In a model n-type semiconductor with one parabolic band and ionised-impurity scattering, the electrons that carry the current have a mean energy $u$. This energy and the Fermi level $\eta$ are both measured from the band edge in units of $k_BT$. Panel (a) shows the Seebeck coefficient $S$ as the gap between them: $e|S|/k_B = u(\eta)-\eta$, with $e$ the elementary charge.

Panel (b) runs this backwards: given $|S|$, find $\eta$. Each step goes horizontally from the blue curve to a dashed line, which gives the next $\eta$, then vertically back to the curve.

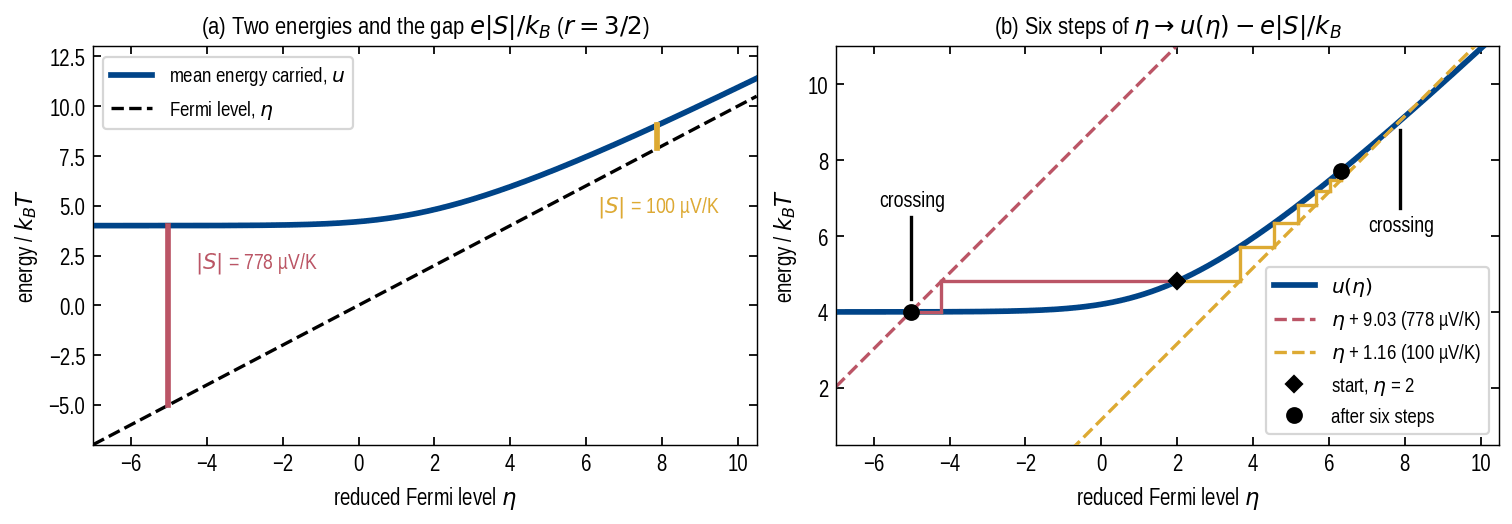

**Both searches start at the diamond. Why does the red one reach its crossing within six steps, while the yellow one is still short of its own?**

A. The red crossing lies closer to the starting point.

B. The blue curve is flatter on the way to the red crossing.

C. The red search subtracts a larger constant in every step.

D. The yellow search has settled on a second solution.

**Answer: B.** At a crossing $\eta^*$, a step returns $\eta^*$ itself. Elsewhere,

$$\eta_{\text{new}}-\eta^* = u(\eta)-u(\eta^*),$$

so each step multiplies the remaining distance by the average slope of the blue curve over that distance. On the left the curve levels off: with few electrons, raising $\eta$ adds more of them but hardly changes how their energies are distributed. On the right, conduction takes place near the Fermi level, so $u$ climbs with $\eta$. Between $\eta=6$ and $10$ it rises from about 7.5 to 10.9, a slope of about 0.85. Six further yellow steps would still leave $0.85^6\approx0.4$ of the present distance.

**Why the others fail**

- **A:** Compare the horizontal distances from the diamond: the red crossing is the farther one.
- **C:** The constant decides where the crossing lies, but it cancels from the difference above.
- **D:** The right-hand black dot sits above the yellow line, so the next step still moves right.

Run time: a run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
